# Solution key: alloy consumption during nickel germanosilicide formation with germanium segregation

**Conventions.** A nickel film reacts with the alloy $\mathrm{Si}_{1-x}\mathrm{Ge}_x$. The products are the monogermanosilicide $\mathrm{Ni(Si}_{1-u}\mathrm{Ge}_u)$ and precipitates $\mathrm{Si}_{1-z}\mathrm{Ge}_z$. The fractions $x$, $u$ and $z$ each count germanium atoms among the group-IV atoms (Si and Ge) of the phase concerned.

**Premises.**

1. The germanosilicide contains one group-IV atom per Ni atom.
2. The precipitates contain no Ni.
3. All reacted Ni is in the germanosilicide.
4. Every group-IV atom taken from the alloy ends in one of the two products.

An alloy atom counts as consumed when it has left the unreacted alloy of composition $x$. Atoms in precipitates are therefore consumed, although they are not bound to Ni. Per reacted Ni atom, $n$ denotes the number of group-IV atoms consumed and $p$ the number that end in precipitates.

## Problem 1: The segregation-free reference

Suppose that no precipitates form. Find $n$ and the composition $u$ of the germanosilicide.

### Solution 1

With $p=0$, all consumed group-IV atoms are in the germanosilicide. Premise 1 gives one such atom per Ni atom, so

$$n=1 .$$

The consumed alloy brings $nx=x$ germanium atoms per Ni atom, and the germanosilicide holds $u$ of them. Conservation of germanium requires

$$u=x .$$

The reaction is

$$\mathrm{Ni}+\mathrm{Si}_{1-x}\mathrm{Ge}_x\rightarrow\mathrm{Ni(Si}_{1-x}\mathrm{Ge}_x).$$

Conversely, a germanosilicide with $u\neq x$ cannot be the sole product under these premises. A second phase has to take up the difference in germanium.

## Problem 2: Consumption with precipitates

Now let $u<x<z$, with both products uniform in composition. Balance the reaction

$$\mathrm{Ni}+n\,\mathrm{Si}_{1-x}\mathrm{Ge}_x\rightarrow\mathrm{Ni(Si}_{1-u}\mathrm{Ge}_u)+p\,\mathrm{Si}_{1-z}\mathrm{Ge}_z$$

and find $n$ and $p$.

### Solution 2

Germanium and silicon are conserved separately:

$$nx=u+pz,\qquad n(1-x)=(1-u)+p(1-z).$$

Adding the two equations gives the balance of all group-IV atoms,

$$n=1+p .$$

Inserting $p=n-1$ into the germanium balance gives

$$nx=u+(n-1)z\quad\Longrightarrow\quad n(z-x)=z-u .$$

Since $z>x$, division by $z-x$ is allowed:

$$\boxed{\,n=\frac{z-u}{z-x}\,},\qquad p=n-1=\frac{x-u}{z-x}.$$

The second formula has a direct reading. Compared with the alloy, each germanosilicide unit lacks $x-u$ germanium atoms. Each precipitate atom accommodates an excess of $z-x$. The number of precipitate atoms needed per Ni atom is the ratio of these two amounts.

Because $u<x<z$, the number $p$ is positive and $n>1$. The extra consumption relative to Problem 1 is exactly $p$. For $u\to x$ at fixed $z$, $p\to0$ and the reference value $n=1$ returns.

## Problem 3: Where the consumed atoms go

For the reaction of Problem 2, find

(a) the share $\varphi$ of all consumed group-IV atoms that ends in precipitates;

(b) the corresponding shares $\varphi_{\mathrm{Ge}}$ of the germanium and $\varphi_{\mathrm{Si}}$ of the silicon.

Show that $\varphi_{\mathrm{Ge}}>\varphi>\varphi_{\mathrm{Si}}$.

### Solution 3

(a) Of $n$ consumed atoms, $p$ are in precipitates:

$$\varphi=\frac{p}{n}=\frac{x-u}{z-u}.$$

This is the lever rule for the group-IV atoms: the mean composition $x$ is divided between $u$ and $z$.

(b) The alloy supplies $nx$ germanium atoms per Ni atom, and the precipitates hold $pz$ of them. For silicon the numbers are $n(1-x)$ and $p(1-z)$. Hence

$$\varphi_{\mathrm{Ge}}=\frac{z}{x}\,\varphi=\frac{z(x-u)}{x(z-u)},\qquad
\varphi_{\mathrm{Si}}=\frac{1-z}{1-x}\,\varphi .$$

From $z>x$ follow $z/x>1$ and $(1-z)/(1-x)<1$. With $\varphi>0$ this proves the stated order.

As a check, the germanium share left in the germanosilicide is $u/(nx)=u(z-x)/[x(z-u)]$. Its sum with $\varphi_{\mathrm{Ge}}$ is

$$\frac{u(z-x)+z(x-u)}{x(z-u)}=\frac{x(z-u)}{x(z-u)}=1 .$$

## Problem 4: Dependence on the product compositions

(a) Determine how $n$ changes with $u$ and with $z$ at fixed $x$.

(b) Find the smallest $n$ for given $x$ and $u$, and the largest $n$ for given $x$ and $z$.

(c) The product compositions are known to lie within $u\pm\delta_u$ and $z\pm\delta_z$, and every pair in these intervals satisfies $0\le u<x<z\le1$. Find the resulting interval of $n$.

### Solution 4

(a) Differentiation of the boxed formula gives

$$\frac{\partial n}{\partial u}=-\frac{1}{z-x}<0,\qquad
\frac{\partial n}{\partial z}=\frac{(z-x)-(z-u)}{(z-x)^2}=-\frac{x-u}{(z-x)^2}<0 .$$

A germanosilicide poorer in germanium raises the consumption, because it rejects more germanium. Precipitates richer in germanium lower it, because fewer atoms are needed to hold the rejected germanium.

(b) Since $n$ falls with $z$, its minimum for given $x$ and $u$ lies at $z=1$, that is, for pure germanium precipitates:

$$n_{z=1}=\frac{1-u}{1-x}.$$

Since $n$ falls with $u$, its maximum for given $x$ and $z$ lies at $u=0$, where the compound contains no germanium:

$$n_{u=0}=\frac{z}{z-x}.$$

For fixed $u<x$ there is no upper bound as $z\to x$ from above: the numerator tends to $x-u>0$ and the denominator to zero.

The plot below shows $n$ against $z$ for an alloy with $x$ = 0.30 and germanosilicides with $u$ = 0, 0.15 and 0.25. Each curve rises steeply as $z$ approaches $x$ and falls to its minimum at $z=1$, which still lies above the segregation-free value $n=1$. The less germanium the germanosilicide holds, the higher the curve lies.

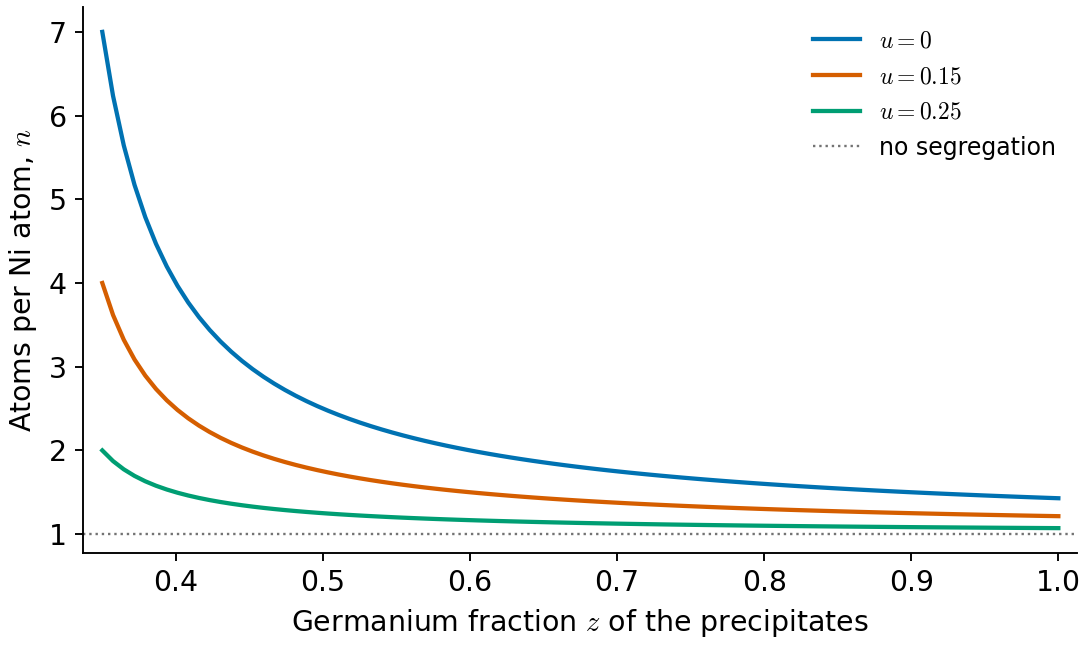

(c) Because $n$ decreases in both variables, its extremes lie at opposite corners of the rectangle of allowed values:

$$n_{\min}=\frac{(z+\delta_z)-(u+\delta_u)}{z+\delta_z-x},\qquad
n_{\max}=\frac{(z-\delta_z)-(u-\delta_u)}{z-\delta_z-x}.$$

## Problem 5: Products of varying composition

Let $s$ run from 0 to 1 and denote the fraction of the Ni that has reacted. The Ni reacting between $s$ and $s+ds$ meets alloy of composition $x$ and forms products with compositions $u(s)\le x$ and $z(s)>x$. Some precipitates form during the reaction.

(a) Show that the mean consumption $\bar n$ per Ni atom still has the form found in Problem 2, and state the averages that enter.

(b) A fraction $f$ of the Ni reacts with segregation at constant $u$ and $z$. The rest reacts without segregation. Find $\bar n$.

(c) Evaluate $\bar n$ for the linear path
$$u(s)=x-2(x-u)s,\qquad z(s)=z+w(2s-1),$$
where $u$ and $z$ without argument are the averages over $s$. Take $0<w<z-x$, $z+w\le1$ and $x/2\le u<x$.

### Solution 5

(a) For each portion of Ni the balances of Problem 2 hold:

$$n(s)=1+p(s),\qquad x\,n(s)=u(s)+p(s)\,z(s).$$

Define

$$\bar u=\int_0^1u\,ds,\qquad \bar p=\int_0^1p\,ds,\qquad \bar z=\frac{1}{\bar p}\int_0^1p\,z\,ds .$$

Integration of the balances gives $\bar n=1+\bar p$ and $x\bar n=\bar u+\bar p\,\bar z$. These are the equations of Problem 2 with averaged quantities, so

$$\bar n=\frac{\bar z-\bar u}{\bar z-x}.$$

The two averages carry different weights. The germanosilicide composition is averaged over Ni atoms, and the precipitate composition over precipitate atoms.

(b) The segregating part contributes $p=(x-u)/(z-x)$ per Ni atom, and the other part contributes none. Therefore

$$\bar n=1+f\,\frac{x-u}{z-x}.$$

(c) Let $A=z-w-x>0$. Then $z(s)-x=A+2ws$ and

$$p(s)=\frac{x-u(s)}{z(s)-x}=\frac{2(x-u)s}{A+2ws}.$$

Writing $2ws=(A+2ws)-A$ in the numerator gives

$$\bar p=\frac{x-u}{w}\int_0^1\left(1-\frac{A}{A+2ws}\right)ds
=\frac{x-u}{w}\left[1-\frac{A}{2w}\ln\!\left(1+\frac{2w}{A}\right)\right],$$

and $\bar n=1+\bar p$.

## Problem 6: From atoms to alloy thickness

A film supplies $Q$ Ni atoms per unit area, all of which react. The alloy has a cubic cell of edge $a$ with eight atoms, as in the diamond structure. Depth means consumed alloy volume per unit area.

(a) Find the depth $d$ of alloy consumed.

(b) An alloy layer has thickness $t$. Find the largest areal density $Q_{\max}$ of Ni that it can supply with group-IV atoms.

(c) For given $Q$ and $t$, find the largest fraction $f_{\max}$ of the Ni that may react with segregation, in the sense of Problem 5(b), before the layer is used up.

### Solution 6

(a) The alloy contains $\nu=8/a^3$ atoms per unit volume. The number of atoms consumed per unit area is $nQ$, so

$$d=\frac{nQ}{\nu}=\frac{nQa^3}{8}.$$

Without segregation the depth is $d_0=Q/\nu$, and hence $d=n\,d_0$.

(b) Setting $d=t$ gives

$$Q_{\max}=\frac{\nu t}{n}.$$

Segregation lowers the permissible amount of Ni by the factor $1/n$.

(c) The layer suffices as long as $\bar n\,d_0\le t$. With $\bar n$ from Problem 5(b),

$$1+f\,\frac{x-u}{z-x}\le\frac{t}{d_0}
\quad\Longrightarrow\quad
f_{\max}=\left(\frac{t}{d_0}-1\right)\frac{z-x}{x-u},$$

provided that this value lies between 0 and 1.

## Problem 7: Application to a silicon–germanium contact layer

An alloy with $x$ = 0.30 reacts to a germanosilicide with $u$ = 0.15 and precipitates with $z$ = 0.60.

(a) Find the consumption per Ni atom and verify both element balances.

(b) Find the shares of Problem 3.

(c) Find the interval of $n$ for $\delta_u$ = 0.02 and $\delta_z$ = 0.03.

(d) Keep the averages over $s$ at the given $u$ and $z$, but let the compositions follow the linear path of Problem 5(c) with an assumed half-width $w$ = 0.10. Find $\bar n$ and $\bar z$.

(e) The layer is 15 nm thick, and the film supplies 5 × 10¹⁶ Ni atoms per cm². The model alloy has an assumed cell edge of 0.55 nm. Decide whether the layer can supply the reaction.

### Solution 7

(a) The condition $u<x<z$ is met. The boxed formula gives

$n$ = (0.60 − 0.15)/(0.60 − 0.30) = 1.50.

The consumption is thus 3/2 group-IV atoms per Ni atom instead of one, and the extra consumption is $p$ = 0.50. The atom counts per Ni atom are:

| Phase | Group-IV atoms | Si atoms | Ge atoms |
|---|---|---|---|
| Alloy consumed | 1.50 | 1.05 | 0.45 |
| Germanosilicide | 1 | 0.85 | 0.15 |
| Precipitates | 0.50 | 0.20 | 0.30 |

In each column the two product rows add up to the alloy row. In whole numbers, 2 Ni atoms consume 3 alloy atoms. Of these, 2 enter the germanosilicide and 1 enters the precipitates.

(b) The precipitates take $\varphi$ = 0.333 of all consumed group-IV atoms. They take $\varphi_{\mathrm{Ge}}$ = 0.667 of the germanium and $\varphi_{\mathrm{Si}}$ = 0.190 of the silicon. The order agrees with Problem 3.

(c) The corner values of Problem 4(c) are $n_{\min}$ = 1.39 and $n_{\max}$ = 1.63. Both exceed 1, so consumption is raised throughout the interval.

(d) Here $A$ = 0.20, and the logarithmic formula gives $\bar n$ = 1.460. The average over precipitate atoms is $\bar z$ = 0.626, which is larger than the average over Ni atoms, 0.60. Inserting $\bar z$ and $\bar u=u$ into the formula of Problem 5(a) returns the same $\bar n$. On this path the consumption is lower than the value for constant compositions, because the precipitate atoms are on average richer in germanium.

(e) The model alloy has $\nu$ = 4.81 × 10²² atoms per cm³. The depths are:

| Case | Consumption per Ni atom | Required alloy depth (nm) |
|---|---|---|
| No segregation | 1 | 10.4 |
| Constant $u$ and $z$ | 1.50 | 15.6 |
| Linear path of part (d) | 1.46 | 15.2 |
| Lower corner of part (c) | 1.39 | 14.5 |

Without segregation the layer of 15 nm suffices. With segregation at the given constant compositions the required depth exceeds the layer thickness, so the layer cannot supply the reaction. The linear path leads to the same decision. At the lower corner of part (c) the layer does suffice, so the stated composition intervals leave the decision open.

For the given constant compositions, the Ni supply must not exceed $Q_{\max}$ = 4.81 × 10¹⁶ atoms per cm². If the original supply is kept, at most the fraction $f_{\max}$ = 0.885 of the Ni may react with segregation. These depths and limits belong to the model alloy with the assumed cell edge. The consumption ratio

$$n=\frac{z-u}{z-x}=\frac32$$

follows from the three compositions and the four premises, without any assumed density.